\paragraph{The question.}
An $n$-channel input--output fin transistor with a thick gate oxide is driven in saturation, and its hot carriers damage the interface near the drain. One thing is changed: the oxide thickness, the fin width, the shape of the gate, the dielectric or the drain voltage. Does the lifetime rise or fall, and by what factor? The answers rest on
\begin{equation}\label{eq:result}
\ln\frac{\tau_2}{\tau_1}=\frac{\phi\,(\lambda_2-\lambda_1)}{qL_m\,(V_D-V_{Dsat})},
\qquad
\lambda=\sqrt{\frac{\varepsilon_s t_s t_{ox}}{g\,\varepsilon_{ox}}},
\end{equation}
which the comments below derive and extend to unequal voltages. Index 1 marks the reference device and index 2 the changed one. The lifetime is $\tau$, the natural length $\lambda$, the damage energy $\phi$, the carrier mean free path $L_m$ and the elementary charge $q$. The body has thickness $t_s$ (the fin width) and permittivity $\varepsilon_s$, the oxide has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, and $g$ describes the gate geometry. The drain voltage $V_D$ and the saturation voltage $V_{Dsat}$ are measured from the source, and $U=V_D-V_{Dsat}>0$.

The reference fin is 16~nm wide and $H=48$~nm high. Its two sidewalls are gated through 6~nm of oxide, its top is ungated, and $V_D=3.3$~V. The assumed parameters are relative permittivities of 12 for the body and 4 for the oxide, $\phi=2$~eV, $L_m=3$~nm, $V_{Dsat}=0.8$~V and a field $E_{sat}=5$~mV/nm at the onset of velocity saturation. Every number below belongs to this model device.

\paragraph{On $\lambda$: one slice and Gauss's law.}
Let $y$ run along the channel from the onset of velocity saturation, $y=0$, to the drain, $y=\ell$. The premises for this region are as follows. The body is undoped, and its potential $V(y)$ is taken as uniform over the cross-section of area $A$. The gate couples to it through a capacitance $C'$ per unit length, and no flux leaves through ungated faces. The electrons move at the saturation velocity $v_s$, so a conserved current makes their charge per unit length, $Q'$, independent of $y$.

Per unit length, the net displacement flux out of the two ends of a thin slice is $-\varepsilon_sA\,d^2V/dy^2$. The flux towards the gate is $C'(V-V_G')$, where $V_G'$ is the gate voltage less a constant offset that contains the work-function difference. Their sum is the enclosed charge:
\begin{equation}\label{eq:gauss}
-\varepsilon_sA\,\frac{d^2V}{dy^2}+C'\,(V-V_G')=Q'.
\end{equation}
At $y=0$ the potential is $V_{Dsat}$, and the region is joined to a gradual channel, in which the gate term alone balances the charge. Hence $Q'=-C'(V_G'-V_{Dsat})$. With $u=V-V_{Dsat}$, the gate voltage and the charge both drop out of Eq.~\eqref{eq:gauss}:
\begin{equation}\label{eq:ode}
\frac{d^2u}{dy^2}=\frac{u}{\lambda^2},
\qquad
\lambda^2=\frac{\varepsilon_sA}{C'}.
\end{equation}
A large cross-section lets the drain's field reach far along the body. A large gate capacitance diverts that field within a short distance.

\paragraph{On $g$: gated perimeter per area.}
Comparison of Eqs.~\eqref{eq:result} and \eqref{eq:ode} defines $g$. If each gated face is treated as a parallel-plate capacitor and the corners are given no capacitance of their own, a gated perimeter $P$ has $C'=\varepsilon_{ox}P/t_{ox}$, and
\begin{equation}\label{eq:g}
g=\frac{C'\,t_st_{ox}}{\varepsilon_{ox}A}=\frac{P\,t_s}{A}.
\end{equation}
For a fin, $A=t_sH$. One gated sidewall has $P=H$ and $g=1$, and two have $P=2H$ and $g=2$. Gating the top as well gives $P=2H+t_s$ and $g=2+t_s/H$. A square body gated all round has $P=4t_s$, $A=t_s^2$ and $g=4$. Thus $g$ need not be a whole number, and three gated faces give $g=3$ just when the fin is as wide as it is high. The reference device has $g=2$ and $\lambda_1=12$~nm.

\paragraph{On the peak field: why $U$ is divided by $\lambda$ and not by $\ell$.}
Write $E=du/dy$ for the magnitude of the longitudinal field. The solution of Eq.~\eqref{eq:ode} with $u(0)=0$ and $E(0)=E_{sat}$ is
\begin{equation}\label{eq:profile}
u=\lambda E_{sat}\sinh\frac{y}{\lambda},
\qquad
E=E_{sat}\cosh\frac{y}{\lambda},
\end{equation}
so that $E^2=E_{sat}^2+u^2/\lambda^2$. Let the whole of $U$ drop under the gate, which is taken to be longer than $\ell$. Then $u(\ell)=U$, and the field peaks at the drain:
\begin{equation}\label{eq:peak}
E_m=\frac{U}{\lambda}\sqrt{1+s^2},
\qquad
\ell=\lambda\,\mathrm{arsinh}\frac{1}{s},
\qquad
s=\frac{\lambda E_{sat}}{U}.
\end{equation}
For $s\ll1$ the peak field is $E_m=U/\lambda$, the form used from here on. The fractional correction is less than $s^2/2$, which is 0.029 per cent for the reference device. There $E_m=0.208$~V/nm and $\ell=53.1$~nm. The region is 4.4 natural lengths long, but the field grows by a factor close to $e$ over the last of them, so the mean field $U/\ell$ does not measure the peak.

\paragraph{On the exponential: a flight counted in mean free paths.}
Let collisions occur independently, with constant $L_m$. The fraction of carriers that fly a distance $d$ without a collision is then $e^{-d/L_m}$. A carrier is taken to start its flight with zero kinetic energy and to be able to cause damage once it has collected the energy $\phi$. We require $\phi<qU$, so that the voltage across the region can supply this energy. The lucky-electron law adds a local-field premise: the field along the whole flight is set equal to $E_m$. Then $d=\phi/(qE_m)$, and the lucky fraction is $e^{-X}$ with
\begin{equation}\label{eq:X}
X=\frac{\phi}{qL_mE_m}=\frac{\lambda}{\lambda_e},
\qquad
\lambda_e=\frac{qL_mU}{\phi}.
\end{equation}
Let $j=I_D/P$ be the drain current per unit gated perimeter. Take the damage after a time $t$ to be an increasing function of the dose $j\,e^{-X}t$, and let life end at a fixed level of damage. That level corresponds to a fixed dose $B$, whatever the shape of the function, so
\begin{equation}\label{eq:tau}
\tau=\frac{B}{j}\,e^{X},
\qquad
\ln\frac{\tau_2}{\tau_1}=X_2-X_1+\ln\frac{B_2}{B_1}-\ln\frac{j_2}{j_1}.
\end{equation}
At equal $B$, $j$, $U$, $\phi$ and $L_m$ the right side is $(\lambda_2-\lambda_1)/\lambda_e$, which is Eq.~\eqref{eq:result}. The reference device has $X_1=3.20$ and $\lambda_e=3.75$~nm. Each increase of the natural length by $\lambda_e$ multiplies the lifetime by $e$.

\paragraph{On ``equal current''.}
The current to be held equal is $j$, the current per unit gated perimeter. From $I_D=v_s|Q'|$ and the charge found at $y=0$, flat gated faces give
\begin{equation}\label{eq:j}
j=\frac{v_s\,\varepsilon_{ox}}{t_{ox}}\,(V_G'-V_{Dsat}).
\end{equation}
Neither $t_s$ nor $g$ appears. At fixed $V_G'$ and $V_{Dsat}$, a change of fin width or of the number of gated faces therefore leaves $j$ as it was. A change of $\varepsilon_{ox}/t_{ox}$ does not, and equal current then requires a readjusted gate voltage. Unless a comment says otherwise, $j$, $B$, $\phi$, $L_m$ and $V_{Dsat}$ are held fixed below.

\paragraph{A rule for reasoning before calculating.}
The exponent $X$ is a product of powers. It varies as $p^a$ with each parameter $p$, where $a=1/2$ for $t_s$ and $t_{ox}$, $a=-1/2$ for $g$ and $\varepsilon_{ox}$, and $a=-1$ for $U$. Multiplying one parameter by $r$ gives
\begin{equation}\label{eq:response}
\ln\frac{\tau_2}{\tau_1}=X_1\,(r^a-1).
\end{equation}
The sign of the effect is that of $z=a\ln r$. For its size, write $r^a-1=e^z-1$ and keep the term linear in $z$. Since $e^z-1\ge z$ for every real $z$, the resulting power law is also a lower bound:
\begin{equation}\label{eq:estimate}
\frac{\tau_2}{\tau_1}\ge r^{\,aX_1}.
\end{equation}
The two sides agree to first order in $z$. The lifetime thus responds to a small change of either thickness as its power $X_1/2=1.60$. For a finite change, a gain exceeds the estimate of Eq.~\eqref{eq:estimate}, and a loss is milder than the estimate.

\paragraph{First change: the oxide is thickened to 9~nm.}
\emph{Reasoning.} A thicker oxide lowers $C'$. The gate diverts less flux, the voltage $U$ spreads over a longer distance, and the peak field falls. A carrier needs a longer free flight to collect $\phi$, so the lifetime rises. With $r=1.50$ and $a=1/2$, the factor should be somewhat above 1.91.

\emph{Calculation.} The natural length grows to 14.7~nm and the peak field falls to 0.170~V/nm. Equation~\eqref{eq:result} gives $\tau_2/\tau_1=2.05$. If the gate voltage is held instead of the current, Eq.~\eqref{eq:j} divides $j$ by $r$, and Eq.~\eqref{eq:tau} raises the factor to 3.08. The two contributions have the same sign: fewer carriers pass, and a smaller fraction of them is lucky.

\paragraph{Second change: the fin is narrowed to 12~nm.}
\emph{Reasoning.} The sidewalls keep their area, so $C'$ is unchanged while $A$ shrinks. By Eq.~\eqref{eq:ode} the potential must curve more sharply, and the drop crowds towards the drain. Tighter control of the body by the gate therefore shortens the lifetime. With $r=0.750$ and $a=1/2$, the estimate is 0.631.

\emph{Calculation.} The natural length is 10.4~nm, the peak field is 0.241~V/nm, and $\tau_2/\tau_1=0.651$. The loss can be undone in two ways. The thicknesses enter through their product, so an oxide of 8~nm restores $\lambda$. Alternatively, $X$ depends on the quotient $\lambda/U$, so reducing $U$ in proportion to $\lambda$, to a drain voltage of 2.97~V, restores the peak field.

\paragraph{Third change: faces are added to the gate or taken from it.}
\emph{Reasoning.} More gated perimeter per area shortens $\lambda$ and with it the lifetime. Gating the top of the fin adds a face that is narrow beside the two sidewalls, and $g$ rises to 2.33. With $a=-1/2$ the estimate is 0.781. A square body of the same width gated all round doubles $g$, and the estimate is 0.330. A single gated sidewall halves $g$, and the estimate is the reciprocal, 3.03.

\emph{Calculation.} Equation~\eqref{eq:result} gives the following values.
\begin{center}
\begin{tabular}{lcccc}
gate & $g$ & $\lambda$ (nm) & $E_m$ (V/nm) & $\tau/\tau_1$\\
\hline
one sidewall & 1 & 17.0 & 0.147 & 3.76\\
two sidewalls & 2 & 12 & 0.208 & 1\\
sidewalls and top & 2.33 & 11.1 & 0.225 & 0.789\\
square, all round & 4 & 8.49 & 0.295 & 0.392
\end{tabular}
\end{center}
Halving and doubling $g$ do not give reciprocal factors, because $\ln\tau$ is linear in $\lambda$ and not in $\ln\lambda$. With the lifetimes labelled by $g$,
\begin{equation}\label{eq:steps}
\frac{\ln(\tau_{g=1}/\tau_{g=2})}{\ln(\tau_{g=2}/\tau_{g=4})}
=\frac{\sqrt2-1}{1-1/\sqrt2}=\sqrt2 .
\end{equation}
This quotient contains none of the assumed parameters. In $\ln\tau$, the step from one gate to two costs more than the step from two gates to four.

The fin height acts through $g$. With an ungated top it cancels, since $A$ and $P$ are both proportional to $H$. With a gated top, a taller fin brings $g$ down towards 2, and the lifetime rises towards that of the reference device. Doubling the height moves $\tau/\tau_1$ from 0.789 to 0.882.

\paragraph{Fourth change: the body becomes a round wire.}
\emph{Reasoning.} A circle of diameter $t_s$ has the same ratio of perimeter to area as a square of side $t_s$, so the flat-face form of Eq.~\eqref{eq:g} would again give $g=4$. In a coaxial oxide, however, the flux spreads over a growing circumference on its way to the gate. The capacitance exceeds the flat-face value, and the lifetime should lie below that for $g=4$.

\emph{Calculation.} The radial field in the oxide falls inversely with the radius. Integration from $t_s/2$ to $t_s/2+t_{ox}$, and the first form of Eq.~\eqref{eq:g} with $A=\pi t_s^2/4$, give
\begin{equation}\label{eq:wire}
C'=\frac{2\pi\varepsilon_{ox}}{\ln(1+w)},
\qquad
g=\frac{4w}{\ln(1+w)},
\qquad
w=\frac{2t_{ox}}{t_s}.
\end{equation}
Because $\ln(1+w)<w$, this $g$ exceeds 4, and it tends to 4 as $w\to0$. The thick oxide of the model has $w=0.750$, so $g=5.36$ and $\lambda=7.33$~nm. At equal $j$ the lifetime ratio is 0.288, against 0.392 for $g=4$.

\paragraph{Fifth change: the permittivity of the dielectric is doubled.}
\emph{Reasoning.} At fixed $t_s$ and $t_{ox}$ this doubles $C'/A$, just as doubling $g$ does. With $\phi$ and $B$ held, the lifetime must fall by the same factor as for the square body gated all round, for which the estimate was 0.330.

\emph{Calculation.} The natural length is 8.49~nm and $\tau_2/\tau_1=0.392$. If the thickness is doubled together with the permittivity, $C'$, $\lambda$ and $j$ are all unchanged, and so is the lifetime. For flat gated faces an oxide is thick to the extent that $t_{ox}/\varepsilon_{ox}$ is large.

\paragraph{Sixth change: the drain voltage is moved.}
\emph{Reasoning.} The natural length contains no voltage, so a higher $V_D$ raises the peak field in proportion to $U$ and shortens the lifetime. The relevant fractional change is that of $U$, which is larger than that of $V_D$. Equation~\eqref{eq:result} compares devices at equal $U$ and has to give way here to Eq.~\eqref{eq:response} with $a=-1$. The estimates are 0.696 for a rise to 3.6~V and 1.51 for a fall to 3.0~V.

\emph{Calculation.} With $r=U_2/U_1$,
\begin{equation}\label{eq:voltage}
\ln\frac{\tau_2}{\tau_1}=\frac{\phi\,\lambda}{qL_m}\left(\frac1{U_2}-\frac1{U_1}\right),
\end{equation}
and the two factors are 0.710 and 1.55. Lowering the voltage gains more in $\ln\tau$ than an equal rise loses, since $1/U$ is convex. A plot of $\ln\tau$ against $1/U$ is a straight line of slope $\phi\lambda/(qL_m)$. The geometry with the shorter natural length has both the shorter life and the smaller slope.

\paragraph{Seventh change: two geometries are compared at a stress voltage.}
\emph{Reasoning.} At equal $B$ and $j$, the lines of $\ln\tau$ against $1/U$ for two geometries meet at $1/U=0$. Raising the drain voltage of both devices therefore brings their lifetimes closer together in ratio, without changing their order.

The lines for four gate geometries fan out from one point, their extrapolation to $1/U=0$, and the longest natural length gives the steepest line. They show the lifetime of Eq.~\eqref{eq:tau} on a logarithmic scale for $t_s=16$~nm, $t_{ox}=6$~nm and equal $B$ and $j$, in units of the lifetime $\tau_1$ of the reference device at its voltage of use, $V_D=3.3$~V. The fan is narrower at the marked stress voltage, $V_D=4.3$~V, than at the voltage of use.

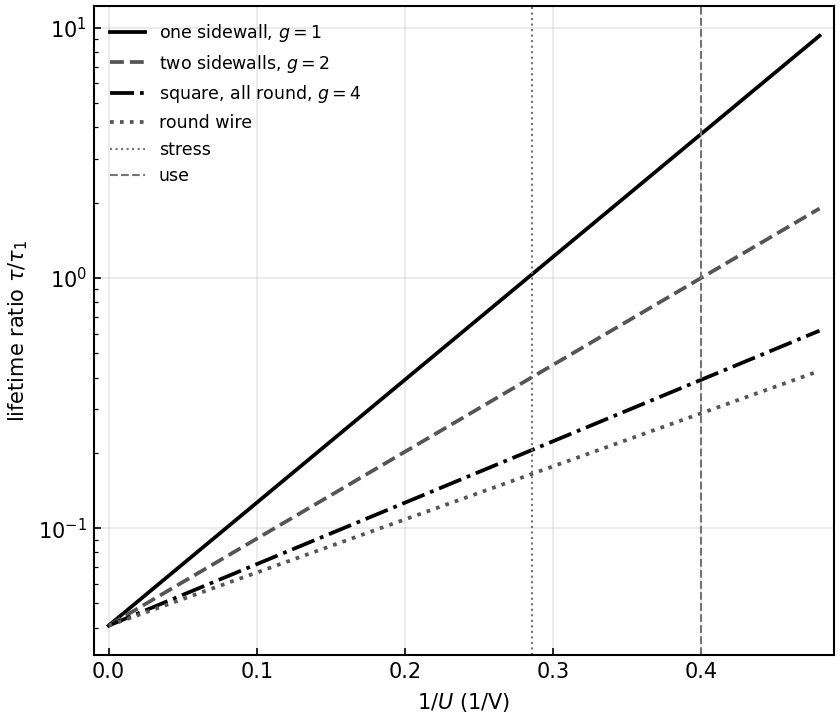

\emph{Calculation.} By Eq.~\eqref{eq:result}, the product $U\ln(\tau_2/\tau_1)$ is independent of $U$, so
\begin{equation}\label{eq:transfer}
\left(\frac{\tau_2}{\tau_1}\right)_{\rm use}
=\left(\frac{\tau_2}{\tau_1}\right)_{\rm stress}^{\,U_{\rm stress}/U_{\rm use}}.
\end{equation}
At a stress voltage of 4.3~V the square all-round device has 0.512 of the reference lifetime. Raising this to the power 1.40 returns the ratio 0.392 at 3.3~V. Carrying the stress ratio over unchanged would overstate the lifetime of the all-round device in use by a factor of 1.31.

\paragraph{On ``equal prefactor'': a shorter $\lambda$ also narrows the damaged zone.}
Suppose that life is ended by the damage summed along the channel instead of the damage at the peak. Let $x=\ell-y$ be the distance back from the drain. For $s\to0$ at fixed $U$, Eq.~\eqref{eq:profile} becomes $u=Ue^{-x/\lambda}$ and $E=E_me^{-x/\lambda}$. Apply the local-field law at each point, and take the damage as linear in the dose. Then $1/\tau$ is proportional to $j\Lambda$, where the substitution $\xi=X(e^{x/\lambda}-1)$ gives
\begin{equation}\label{eq:sum}
\Lambda=\int_0^\infty\exp\!\left(-Xe^{x/\lambda}\right)dx=\lambda_e\,e^{-X}f(X),
\qquad
f(X)=\int_0^\infty\frac{e^{-\xi}\,d\xi}{1+\xi/X}.
\end{equation}
The length in front is $\lambda/X=\lambda_e$, which contains no geometry. At equal $U$, the lifetime ratio of Eq.~\eqref{eq:result} is therefore multiplied by $f(X_1)/f(X_2)$ and by nothing else. The function $f$ increases towards 1 with growing $X$, so this factor opposes the change. Since $f/X$ decreases, $d\ln f/dX<1/X$, and the factor cannot reverse the sign of the effect while $X>1$, a condition met by every geometry above. For the square all-round device the factor is 1.07, and the ratio moves from 0.392 to 0.419.

\paragraph{On the local-field premise: which predictions survive without it.}
Return to the lifetime of Eq.~\eqref{eq:tau}, but let the carrier fly through the profile $u=Ue^{-x/\lambda}$. The shortest flight that collects $\phi$ ends at the drain, where the field is highest. Its length $d$ satisfies $qU(1-e^{-d/\lambda})=\phi$, which has a solution for $\phi<qU$. The exponent becomes
\begin{equation}\label{eq:flight}
\frac{d}{L_m}=\kappa X,
\qquad
\kappa=-\frac{\ln(1-\eta)}{\eta},
\qquad
\eta=\frac{\phi}{qU}.
\end{equation}
The factor $\kappa$ exceeds 1 and tends to 1 as $\eta\to0$, which is the limit in which the flight is short compared with $\lambda$ and the local-field law is recovered. It depends on $U$, so it alters the voltage laws \eqref{eq:voltage} and \eqref{eq:transfer}. It does not depend on $\lambda$, so at fixed voltage it multiplies the right side of Eq.~\eqref{eq:result} by a constant. The model has $\eta=0.800$ and $\kappa=2.01$, and the ratio for the square all-round device becomes 0.152 in place of 0.392. The size of each geometric effect thus depends on the local-field premise. Its sign, the linearity of $\ln\tau$ in $\lambda$, the trade between fin width and oxide thickness and the quotient \eqref{eq:steps} are the same with either treatment of the flight.